\section*{Exponential potential and redundant poles}

\paragraph{Premises and conventions.}
A particle of constant mass $m$ moves on the half-line $r>0$ with a hard wall at $r=0$. Its potential energy is $V(r)=-V_0e^{-r/a}$ with $V_0>0$ and $a>0$. With $U_0=2mV_0/\hbar^2$ and $E=\hbar^2k^2/2m$ the wave function obeys
\begin{equation}
u''(r)+\left(k^2+U_0e^{-r/a}\right)u(r)=0,\qquad u(0)=0 .
\label{eq:schr}
\end{equation}
This is also the $s$-wave radial problem in three dimensions. The Jost solution $f(k,r)$ solves the differential equation with $f(k,r)e^{-ikr}\to1$ as $r\to\infty$, and the Jost function is $F(k)=f(k,0)$. The $S$-matrix is defined for real $k>0$ by the asymptotic form $u\propto e^{-ikr}-S(k)e^{ikr}$, and for complex $k$ by analytic continuation. Two abbreviations are used:
\begin{equation}
g=2a\sqrt{U_0}>0,\qquad \nu=-2iak .
\end{equation}

\paragraph{Statement.}
\begin{enumerate}
\item The Jost function and the $S$-matrix are
\begin{equation}
F(k)=\Gamma(1-2iak)\,(a\sqrt{U_0})^{2iak}\,J_{-2iak}(2a\sqrt{U_0}),\qquad S(k)=\frac{F(-k)}{F(k)} .
\label{eq:result}
\end{equation}
\item Let $J_n(g)\neq0$ for every $n=1,2,\dots$. Then $S$ has simple poles at
\begin{equation}
k_n=\frac{in}{2a},\qquad
\operatorname*{Res}_{k=k_n}S=\frac{i}{2a}\,\frac{(a^2U_0)^n}{n!\,(n-1)!},
\label{eq:poles}
\end{equation}
and none of them belongs to a bound state. Their positions do not depend on $U_0$; their residues do. These are the redundant poles. All other poles of $S$ in the upper half-plane belong to bound states.
\item Bound states have $k=i\kappa$ with $\kappa>0$ and $J_{2a\kappa}(g)=0$. Their number is the number of positive zeros $j_{0,s}$ of $J_0$ that are smaller than $g$. The first one appears as $g$ rises through $j_{0,1}=$ 2.405.
\end{enumerate}

\paragraph{Proof of 1: the Jost solution.}
Insert the series
\begin{equation}
f(k,r)=e^{ikr}\sum_{m=0}^{\infty}c_m e^{-mr/a},\qquad c_0=1,
\label{eq:series}
\end{equation}
into the differential equation. The term with index $m$ contributes the factor
\begin{equation}
\left(ik-\frac ma\right)^2+k^2=\frac{m(m-2iak)}{a^2}=\frac{m(m+\nu)}{a^2},
\end{equation}
while the potential moves the term $m-1$ to the exponent of the term $m$. Equating coefficients gives
\begin{equation}
m(m+\nu)\,c_m=-a^2U_0\,c_{m-1},\qquad
c_m=\frac{(-a^2U_0)^m}{m!\,\prod_{l=1}^{m}(l+\nu)} .
\label{eq:rec}
\end{equation}
If $\nu$ is not a negative integer, the factorial growth of the denominators makes the series and its first two termwise derivatives converge uniformly on $r\ge0$. It therefore solves the equation, and its sum tends to $c_0=1$ as $r\to\infty$, as the Jost solution requires.

The Bessel function has the series
\begin{equation}
J_\nu(z)=\sum_{m=0}^\infty\frac{(-1)^m(z/2)^{2m+\nu}}{m!\,\Gamma(m+\nu+1)},\qquad
\Gamma(m+\nu+1)=\Gamma(1+\nu)\prod_{l=1}^{m}(l+\nu).
\end{equation}
Put $z=g\,e^{-r/2a}$. Then $(z/2)^{2m}=(a^2U_0)^me^{-mr/a}$ and $(z/2)^\nu=(g/2)^\nu e^{ikr}$, so that
\begin{equation}
f(k,r)=\Gamma(1+\nu)\left(\frac g2\right)^{-\nu}J_\nu\!\left(g\,e^{-r/2a}\right).
\label{eq:jost}
\end{equation}
Setting $r=0$ yields the first formula in \eqref{eq:result}.

For real $k>0$ the functions $f(k,r)$ and $f(-k,r)$ have the constant Wronskian
\begin{equation}
f(k,r)f'(-k,r)-f'(k,r)f(-k,r)=-2ik,
\label{eq:wronskian}
\end{equation}
evaluated at $r\to\infty$, where the prime denotes $d/dr$. They are thus independent, and the solution that vanishes at the wall is proportional to
\begin{equation}
F(k)f(-k,r)-F(-k)f(k,r)\;\longrightarrow\;F(k)e^{-ikr}-F(-k)e^{ikr}.
\end{equation}
By \eqref{eq:rec}, $F(-k)=F(k)^*$ for real $k$. A zero of $F(k)$ would make both Jost solutions vanish at $r=0$, which contradicts \eqref{eq:wronskian}. Division by $F(k)$ is therefore allowed and gives $S(k)=F(-k)/F(k)$, with $|S(k)|=1$.

\paragraph{Proof of 2: the redundant poles.}
Replacing $k$ by $-k$ replaces $\nu$ by $-\nu$. Hence
\begin{equation}
S=\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\left(\frac g2\right)^{2\nu}\frac{J_{-\nu}(g)}{J_\nu(g)} .
\label{eq:snu}
\end{equation}
In the upper half-plane $\operatorname{Re}\nu=2a\operatorname{Im}k>0$, so $F(k)$ is analytic there. The numerator $F(-k)$ contains $\Gamma(1-\nu)$, whose poles lie at $\nu=n$, that is, at $k=k_n$. Near such a point
\begin{equation}
\Gamma(1-\nu)\simeq\frac{(-1)^{n}}{(n-1)!\,(\nu-n)},\qquad
\frac{J_{-\nu}(g)}{J_\nu(g)}\to(-1)^n ,
\end{equation}
where the second relation uses $J_{-n}=(-1)^nJ_n$ and $J_n(g)\ne0$. Together with $\Gamma(1+n)=n!$ this gives
\begin{equation}
S\simeq\frac{(g/2)^{2n}}{n!\,(n-1)!}\,\frac1{\nu-n},\qquad \nu-n=-2ia\,(k-k_n).
\end{equation}
Since $1/(-2ia)=i/2a$ and $(g/2)^2=a^2U_0$, the residue in \eqref{eq:poles} follows.

At $k=k_n$ the Jost solution decays as $e^{-nr/2a}$, and its value at the wall is
\begin{equation}
F(k_n)=n!\left(\frac g2\right)^{-n}J_n(g)\neq0 .
\label{eq:wall}
\end{equation}
A square-integrable solution at this energy must be a multiple of the Jost solution: the independent solution $Y_n(g\,e^{-r/2a})$ grows as $e^{nr/2a}$. The wall condition then excludes a bound state.

The recursion shows how the pole arises. In $f(-k,r)$ the factor $m(m+\nu)$ becomes $m(m-\nu)$, which vanishes for $m=n$ at $\nu=n$. At that point the correction $e^{nr/2a}e^{-nr/a}$ to the growing exponential coincides with the decaying exponential $e^{-nr/2a}$. The exponent $1/a$ of the potential alone fixes where this happens.

The remaining poles in the upper half-plane can come from zeros of $F(k)$ alone. At such a zero $f(k,r)$ is square-integrable and vanishes at the wall. Multiplying its equation by $f^*$, integrating by parts and taking the imaginary part gives
\begin{equation}
\operatorname{Im}(k^2)\int_0^\infty|f(k,r)|^2\,dr=0 .
\end{equation}
So $k^2$ is real, and $\operatorname{Im}k>0$ leaves $k=i\kappa$ with $\kappa>0$, which is a bound state. Conversely, let a bound state exist at $k=i\kappa$. The solution $Y_\nu(g\,e^{-r/2a})$ with $\nu=2a\kappa$ grows as $e^{\kappa r}$, so the state is a multiple of $f(i\kappa,r)$ and $F(i\kappa)=0$. Because $J_n(g)\neq0$, this $\nu$ is not an integer. Both Jost solutions then exist, \eqref{eq:wronskian} continues to hold, and $F(-i\kappa)\neq0$. Each bound state therefore gives a pole of $S$.

\paragraph{Proof of 3: the bound states.}
For $k=i\kappa$ the prefactors in \eqref{eq:result} are positive, so $F(i\kappa)=0$ means $J_\nu(g)=0$ with $\nu=2a\kappa>0$. Let $j=j_{\nu,s}$ be the $s$-th positive zero of $y(t)=J_\nu(t)$, and let $w=\partial J_\nu/\partial\nu$. With primes for $d/dt$, Bessel's equation and its derivative with respect to $\nu$ read
\begin{equation}
(ty')'+\left(t-\frac{\nu^2}{t}\right)y=0,\qquad
(tw')'+\left(t-\frac{\nu^2}{t}\right)w=\frac{2\nu}{t}\,y .
\end{equation}
Multiply the second by $y$, the first by $w$, subtract, and integrate from $0$ to $j$. The lower boundary term vanishes as $t^{2\nu}$, and $y(j)=0$, so
\begin{equation}
-j\,y'(j)\,w(j)=2\nu\int_0^{j}\frac{J_\nu(t)^2}{t}\,dt .
\end{equation}
Differentiating $J_\nu(j_{\nu,s})=0$ gives $dj/d\nu=-w(j)/y'(j)$. Therefore
\begin{equation}
\frac{dj_{\nu,s}}{d\nu}=\frac{2\nu}{j\,J_\nu'(j)^2}\int_0^{j}\frac{J_\nu(t)^2}{t}\,dt>0 .
\label{eq:mono}
\end{equation}

Each zero thus increases with $\nu$. It also grows without bound: as long as $y>0$ and $t<\nu$, $(ty')'=(\nu^2/t-t)y>0$, so $y$ rises from zero up to $t=\nu$, and $j_{\nu,s}\ge j_{\nu,1}>\nu$. As $\nu\to0^+$, no zero is lost at the origin, because $\Gamma(1+\nu)(t/2)^{-\nu}J_\nu(t)\ge1-t^2/4>0$ for $0<t<2$ by the alternating series. Hence $j_{\nu,s}\to j_{0,s}$.

The curve $j_{\nu,s}$ consequently meets the value $g$ once at some $\nu>0$ if $j_{0,s}<g$, and otherwise not at all. This proves the count. At $g=j_{0,1}$ the solution $J_0(g\,e^{-r/2a})$ with $k=0$ satisfies the wall condition but tends to $1$ at large $r$, so it is not normalisable; the bound state exists for $g>j_{0,1}$. In terms of energy,
\begin{equation}
E=-\frac{\hbar^2\nu^2}{8ma^2},\qquad J_\nu(g)=0,\qquad
V_{0,\mathrm{c}}=\frac{\hbar^2j_{0,1}^2}{8ma^2},
\label{eq:energy}
\end{equation}
where $V_{0,\mathrm{c}}$ is the depth at which the first bound state appears.

\paragraph{Numerical illustration: a graded AlGaAs interface.}
Consider a model of an exponentially graded AlGaAs layer against a hard wall. The conduction-band edge follows $-V_0e^{-r/a}$, with $r$ the distance from the wall and energies counted from the edge far from the wall. The motion is normal to the interface. The assumed parameters are a uniform effective mass of 0.07 electron masses, a grading length $a=$ 4 nm, and two depths, 200 meV and 30 meV.

Equation \eqref{eq:energy} puts the critical depth at 49.2 meV, between the two assumed depths. The results are:

\begin{center}
\begin{tabular}{lcc}
Depth $V_0$ (meV) & 30 & 200 \\
\hline
$g$ & 1.88 & 4.85 \\
Number of bound states & 0 & 1 \\
Bound-state energy (meV) & none & −26.8 \\
$k_1/i$ (nm$^{-1}$) & 0.125 & 0.125 \\
$\hbar^2k_1^2/2m$ (meV) & −8.50 & −8.50 \\
$F(k_1)$ & 0.619 & −0.127 \\
Residue at $k_1$, divided by $i$ (nm$^{-1}$) & 0.110 & 0.735 \\
\end{tabular}
\end{center}

For the deeper layer the root of $J_\nu(g)=0$ is $\nu=$ 1.78. It lies between 1 and 2, so the bound-state pole sits between the redundant poles $k_1$ and $k_2$. In the shallower layer the bound state is absent, yet the pole at $k_1$ stays in place with a smaller residue. In both layers $F(k_1)\neq0$: the decaying solution at $k_1$ fails the wall condition, and the energy $\hbar^2k_1^2/2m$ is not a level of the model.

The condition $J_\nu(g)=0$ ties the bound-state pole to the depth, whereas the redundant poles stay at $\nu=n$. The figure plots the depth $V_0$ at which the first bound state has its pole at a given $\nu$, for the fixed mass of 0.07 electron masses and grading length $a=$ 4 nm. The curve rises from the critical depth 49.2 meV at $\nu=0$, crosses the vertical line of $k_1$, and reaches the depth of the deeper layer at $\nu=$ 1.78, before the line of $k_2$.

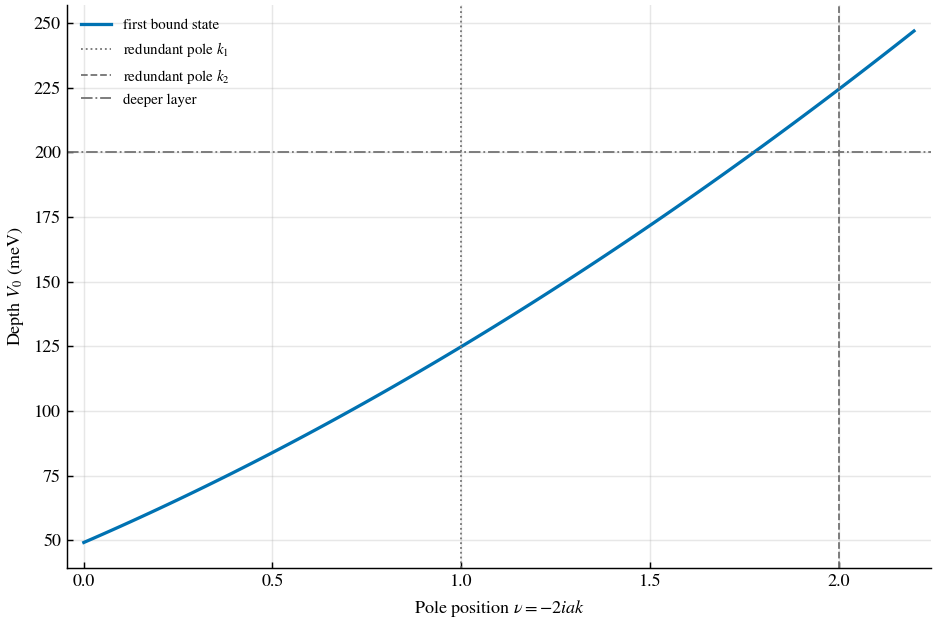

